Dear colleague,

For your lithium-dosed MoS$_2$ film, the criterion for switching the whole film from the semiconducting 2H polytype to the metallic 1T$'$ polytype follows from a count of electrons. Let $n$ be the number of added electrons per formula unit, $\Delta E>0$ the energy of neutral 1T$'$ minus that of neutral 2H per formula unit, $E_c$ the 2H conduction level and $E_F$ the 1T$'$ Fermi level, both measured from the same vacuum level.

I take zero temperature, rigid flat levels with room for all added electrons, and no interaction between those electrons. Each lithium atom gives one electron to either host, and the energy of the ionised donor is the same in both, so it cancels. The whole film has one polytype. Then
\begin{equation}
E_T(n)-E_H(n)=\Delta E-n\,(E_c-E_F),
\end{equation}
where $T$ and $H$ denote 1T$'$ and 2H. For $E_c>E_F$ this is negative when
\begin{equation}
n>n_c=\frac{\Delta E}{E_c-E_F}.
\end{equation}

\textbf{A model with two formula units.} Give each formula unit two orbitals and two electrons in the neutral state. In the basis of these orbitals, the one-electron Hamiltonians per unit and spin are
\begin{equation}
h_H=\begin{pmatrix}E_F&\delta\\ \delta&E_F\end{pmatrix},\qquad
h_T=\begin{pmatrix}E_F&0\\ 0&E_F\end{pmatrix},\qquad \delta>0.
\end{equation}
The eigenvalues of $h_H$ are $E_v=E_F-\delta$ and $E_c=E_F+\delta$. With spin, neutral 2H has a full level $E_v$ and an empty level $E_c$, separated by the gap $2\delta$. Neutral 1T$'$ has two electrons in four degenerate states, so its level $E_F$ is half filled. Each polytype can accept two more electrons per unit.

Let $A$ be the remaining, electron-independent energy of 1T$'$ minus that of 2H, per unit. The neutral energy difference is
\begin{equation}
\Delta E=A+2E_F-2(E_F-\delta)=A+2\delta .
\end{equation}
Now add $k$ electrons to a block of two units, with $0\le k\le4$. Filling the lowest levels gives, up to a common constant,
\begin{align}
E_H(k)&=4(E_F-\delta)+k(E_F+\delta),\\
E_T(k)&=2A+(4+k)E_F.
\end{align}
Their difference is
\begin{equation}
E_T(k)-E_H(k)=2\,\Delta E-k\,\delta .
\end{equation}
Dividing by two and setting $n=k/2$ reproduces the general difference, because $E_c-E_F=\delta$. The threshold is therefore
\begin{equation}
n_c=\frac{\Delta E}{\delta}=2+\frac{A}{\delta}.
\end{equation}
It lies within the available range, $0<n_c<2$, when $-2\delta<A<0$.

\textbf{Numbers.} I set the model gap to the compiled indirect gap of bulk 2H MoS$_2$, 1.23 eV (Li 2013), which gives $\delta=0.615$ eV. I assume $\Delta E=0.5$ eV per formula unit and place $E_F$ at an assumed 4.9 eV below vacuum. Then $E_c$ lies 4.29 eV below vacuum, $A=-0.730$ eV, and
\begin{equation}
n_c=0.813.
\end{equation}
The two-unit block gives:

\begin{center}
\begin{tabular}{cccc}
$k$ & $n$ & $E_T-E_H$ (eV per block) & lower energy\\ \hline
0 & 0 & $1$ & 2H\\
1 & 1/2 & $0.385$ & 2H\\
2 & 1 & $-0.230$ & 1T$'$
\end{tabular}
\end{center}

The block switches between one and two added electrons. The straight line through these energies crosses zero at $k=2n_c=1.63$, as the general statement requires. For a block of $N$ units, the first integer electron count that favours 1T$'$ is $k=\lfloor Nn_c\rfloor+1$. Hence
\begin{equation}
0<\frac{k}{N}-n_c\le\frac1N ,
\end{equation}
and the stepwise threshold approaches $n_c$ as $N$ grows.

In lithium terms, the model threshold is 0.813 donors per MoS$_2$. One layer of 2H has one formula unit in the cell area $\sqrt3\,a^2/2$. With the compiled value $a=3.16$ \AA{} at 300 K (arXiv:1605.07067), the threshold is 9.40 electrons per nm$^2$ in each layer. Both figures rest on the assumed $\Delta E$ and on the model's placement of $E_F$ at midgap, so they are results of the model.

\textbf{What the single-polytype premise does.} Suppose that, with $k=1$, one unit is 1T$'$ and the other 2H, that the electron may move between them, and that neither a boundary nor charge transfer costs energy. The added electron occupies the 1T$'$ unit, since $E_F<E_c$. Relative to the uniform 2H block, the energy is
\begin{equation}
E_{\rm mix}(1)-E_H(1)=\Delta E-\delta=-0.115\ \text{eV}.
\end{equation}
This mixed block lies below both uniform blocks, although $n=1/2$ is below $n_c$. The density $n_c$ thus marks where a uniform 1T$'$ film becomes lower in energy than a uniform 2H film. It does not mark the first appearance of 1T$'$ domains when electrons can gather in them at no cost.

The plot below shows the energies of the two-unit block relative to uniform 2H, with $\Delta E=0.5$ eV and $\delta=0.615$ eV held fixed. The line for uniform 1T$'$ falls through zero at $n_c=0.813$, between the points for one and two added electrons. The mixed block with one added electron already lies below zero, to the left of this crossing.

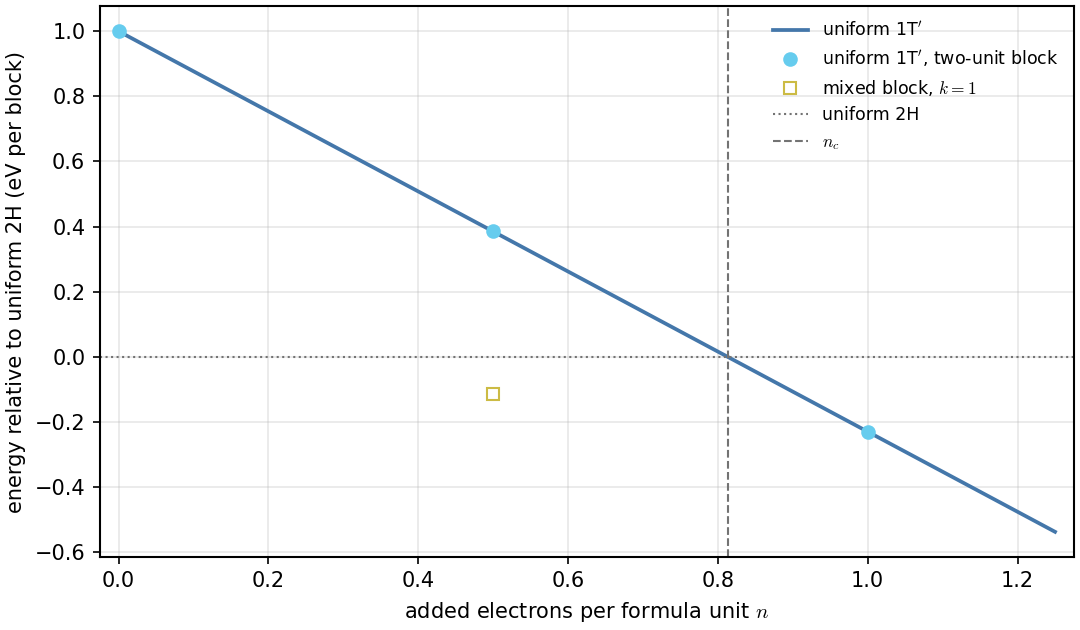

With best regards,\\
Your colleague in theory